# Heat of a graphite/LiCoO₂ model cell on charge: limits and scaling

## The balance I start from

I take one cell reaction, uniform composition, constant pressure, and no work other than volume and electrical work. The current $I$ is positive on discharge, $V$ is the cell voltage, and $U$ is the open-circuit voltage at the same temperature and composition. With reaction extent $\xi$, $I=nF\,d\xi/dt$. If $\Phi$ is the heat flow from the cell to its surroundings, the first law reads

$$C_p\frac{dT}{dt}+\Delta_rH\,\frac{d\xi}{dt}=-\Phi-IV .$$

I call $q=C_p\,dT/dt+\Phi$ the heat generation rate. Then

$$q=I(U_H-V),\qquad U_H=-\frac{\Delta_rH}{nF}.$$

From $\Delta_rG=-nFU$ follows $\Delta_rS=nF\,dU/dT$, with the derivative at fixed pressure and composition. Since $\Delta_rH=\Delta_rG+T\Delta_rS$,

$$U_H=U-T\frac{dU}{dT},\qquad q=I(U-V)-IT\frac{dU}{dT}.$$

$U_H$ is the thermoneutral potential: at $V=U_H$ the generation rate vanishes.

For charging I write $I=-i$ with $i>0$, and $s=-dU/dT$. Cooling means $q<0$, hence $V<U_H$. Because $V>U$ on charge with a positive overpotential, this needs $s>0$, and the cooling window is $U<V<U+sT$.

## Reduction to one variable

I first let the overpotential be ohmic, $V=U+iR$:

$$q=i^2R-isT .$$

$U$ has dropped out, and $s$ and $T$ enter as the product $sT$, a voltage. Four quantities remain ($q,i,R,sT$), built from two independent dimensions, voltage and current. That leaves two groups:

$$x=\frac{iR}{sT},\qquad y=\frac{qR}{(sT)^2},\qquad y=x^2-x .$$

The two ends, each with its correction, are

- $x\ll1$: $q=-isT(1-x)$, reversible cooling reduced by resistive heat;
- $x\gg1$: $q=i^2R(1-1/x)$, resistive heating reduced by reversible cooling.

The sign changes at $x=1$. Setting $dy/dx=0$ puts the strongest cooling at $x=1/2$, where $q_{\min}=-(sT)^2/(4R)$. Doubling $R$ therefore halves the greatest cooling power, while doubling $s$ quadruples it.

## Numbers at C/10

My model cell has these assumed parameters: a 1C current of 3 A, $R=$ 0.05 Ω, $s=$ 0.4 mV/K and $U=$ 3.9 V. The temperature is 298 K. What follows belongs to this model.

At C/10 the current is 0.300 A. The resistive voltage is 15.0 mV and the entropic voltage $sT$ is 119 mV, so $x=$ 0.126. The cell voltage is 3.915 V, below $U_H=$ 4.019 V. The generation rate is

$$q=i(V-U_H),$$

which gives −31.3 mW: net cooling. The strongest cooling, −71.0 mW, would come at 1.19 A.

Doubling $R$ halves the greatest cooling power, as the plot of $q$ against charging current shows for $R=$ 0.025 Ω and 0.05 Ω, with $s=$ 0.4 mV/K and $T=$ 298 K held fixed. Both curves leave the origin with the same slope $-sT$ and are still close together at C/10. The curve for the larger $R$ reaches its minimum at half the current and crosses into heating at 2.38 A, while the other is still on the cooling side at the 1C current.

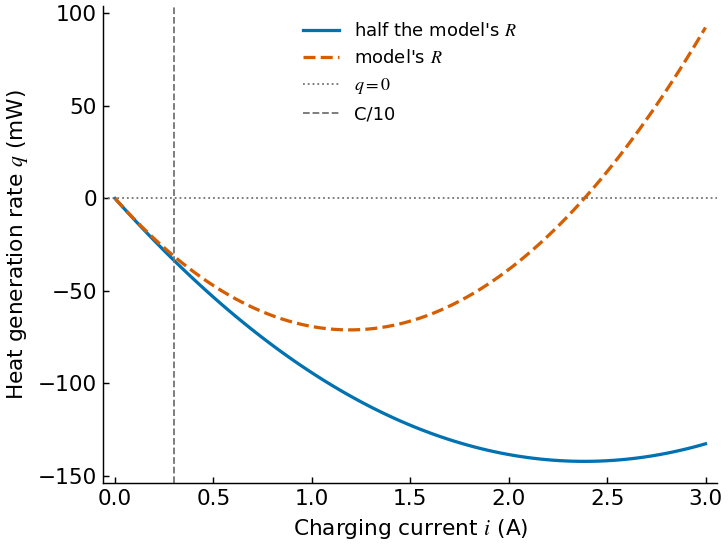

Now I move one parameter at a time and hold the others at their C/10 values:

| Varied | Cooling side | Crossover | Value |
|---|---|---|---|
| $i$ | small $i$ | $sT/R$ | 2.38 A |
| $R$ | small $R$ | $sT/i$ | 0.397 Ω |
| $s$ | large $s$ | $iR/T$ | 0.0503 mV/K |
| $T$ | large $T$ | $iR/s$ | 37.5 K |

The current crossover corresponds to 0.795 times the 1C current. The last row rests on a temperature-independent $R$, so I relax that next.

## Temperature when the resistance is activated

Let $R(T)=R_0\exp[\theta(1/T-1/T_0)]$, with $\theta=E_a/k_B$, $T_0=$ 298 K and $R_0$ equal to the resistance above. I keep $s$ constant. Define $b=\theta/T_0$ and $x_0=iR_0/(sT_0)$. As $T$ rises, $iR$ falls and $sT$ grows, so there is one crossover $T_*$, with cooling above it. Substituting $w=\theta/T_*$ in $iR(T_*)=sT_*$ gives $we^w=be^b/x_0$, hence

$$T_*=\frac{\theta}{W(be^b/x_0)},$$

where $W$ is the principal Lambert function. Its limits at fixed $x_0$ are

- weak activation, $b\to0$: $T_*/T_0=x_0+b(1-x_0)+O(b^2)$;
- strong activation, $b\to\infty$: $T_0/T_*=1+b^{-1}\ln(1/x_0)+O(b^{-2})$.

The first recovers the table's last row. The second pins the crossover to the reference temperature, with a logarithmic dependence on current.

For an assumed $E_a=$ 0.4 eV, $b=$ 15.6 and $T_*=$ 265 K. The strong-activation formula gives 263 K. Activation has moved the crossover much closer to $T_0$ than constant resistance would place it.

## When interfacial kinetics sets the overpotential

Here I replace the resistor by one interface with a one-electron Butler–Volmer law and both transfer coefficients equal to 1/2:

$$\eta=V-U=\frac{2k_BT}{e}\operatorname{asinh}\frac{i}{2i_0}.$$

Its two regimes meet around $i=2i_0$:

- $i\ll i_0$: $\eta\simeq\dfrac{k_BT}{e}\dfrac{i}{i_0}\left(1-\dfrac{i^2}{24i_0^2}\right)$;
- $i\gg i_0$: $\eta\simeq\dfrac{2k_BT}{e}\left[\ln\dfrac{i}{i_0}+\dfrac{i_0^2}{i^2}\right]$.

The first is a resistor $k_BT/(ei_0)$ with a cubic correction to its voltage. Setting $\eta=sT$ gives the current at which cooling ends:

$$i_k=2i_0\sinh\frac{\sigma}{2},\qquad \sigma=\frac{es}{k_B}.$$

The explicit temperature cancels. At fixed $i_0$ and $s$, the crossover current is the same at every temperature. The new group $\sigma$ compares the entropic coefficient with $k_B/e$:

- $\sigma\ll1$: $i_k\simeq i_0\sigma(1+\sigma^2/24)$;
- $\sigma\gg1$: $i_k=i_0e^{\sigma/2}(1-e^{-\sigma})$.

The change of regime lies around $\sigma=2$, or $s=2k_B/e=$ 0.172 mV/K. The model's $s$ is above this. With an assumed $i_0=$ 0.5 A, I get $\sigma=$ 4.64 and $i_k=$ 5.04 A. The linear estimate $i_0\sigma$ gives 2.32 A, which is too low because the overpotential grows more slowly than linearly.

## From heat rate to temperature

I return to the ohmic cell with $R$ fixed. Let the surroundings be at $T_0$, the thermal conductance to them be $K$, and $\vartheta=T-T_0$. For constant $i$, $s$, $K$ and $C_p$,

$$C_p\dot\vartheta=q_0-(K+is)\vartheta,\qquad q_0=i^2R-isT_0 .$$

Starting from $\vartheta=0$,

$$\vartheta=\frac{q_0}{K+is}\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{C_p}{K+is}.$$

The term $is$ is a feedback: a colder cell has a smaller entropic heat. The limits are

- $t\ll\tau$: $\vartheta\simeq(q_0t/C_p)(1-t/2\tau)$, independent of $K$ at leading order;
- $t\gg\tau$: $\vartheta\to q_0/(K+is)$, independent of $C_p$;
- $is\ll K$: the steady value is $(q_0/K)(1-is/K)$ to first order;
- $is\gg K$: it tends to $q_0/(is)=iR/s-T_0$, with leading factor $1-K/(is)$.

The last limit takes the cell to $T=iR/s$, where the generation rate is zero.

For assumed $C_p=$ 45 J/K and $K=$ 0.1 W/K, the C/10 feedback ratio $is/K$ is 0.00120. The time constant is 449 s, and the steady temperature change is −0.312 K. This steady value applies to a stretch of charge much longer than $\tau$ over which $s$ and $R$ stay constant.